# Prediction: double the edge of the box

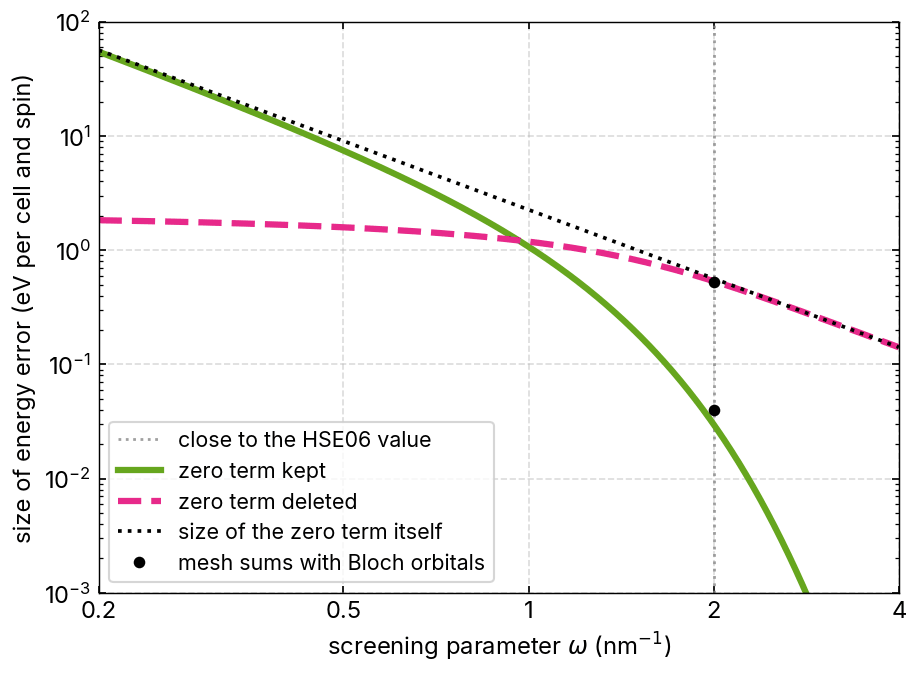

The figure concerns exchange, a quantum energy of electrons with equal spin, in a model insulator (not a real material). It is calculated in a repeated cubic box of edge 1 nm. The electron repulsion is screened: it fades beyond a distance of roughly $1/\omega$. One term of the energy sum, at zero wavevector, can be kept or deleted.

**What changes if the edge becomes 2 nm, with the same material?**

Start with the green curve. Its error comes from false exchange with copies of the electrons in neighbouring boxes. What counts is the reach of the repulsion compared with the distance to the copies. With copies twice as far away, the same situation arises at half the $\omega$. Since these energies scale as 1/distance, they are also halved.

**Prediction:** all three curves slide left by a factor of 2 and down by a factor of 2. The crossing, now near 1 nm⁻¹ and 1.2 eV, should move to about 0.5 nm⁻¹ and 0.6 eV. The slide is slightly inexact, because the electron clouds don't grow with the box.

The same slide has very different effects at fixed $\omega$:

- **Dotted line:** it falls as $1/\omega^2$, so moving left costs a factor of 4 and moving down another 2. It drops by 8 everywhere, just as the box volume grows by 8.
- **Green, left edge:** read the present curve at 0.4 nm⁻¹, about 12 eV, and halve it. The new error at 0.2 nm⁻¹ is still about 6 eV.
- **Green, at 2 nm⁻¹:** the curve plunges here, so it vanishes from the frame. It should now leave through the bottom near 1.3 nm⁻¹.
- **Magenta, at 2 nm⁻¹:** it follows the dotted line and only drops to about 0.07 eV.

So a bigger box nearly cures the error at 2 nm⁻¹ only if the zero term is kept. Mesh sums for the 2 nm box support this: the error sizes there are 0.00002 eV with the term and 0.071 eV without it.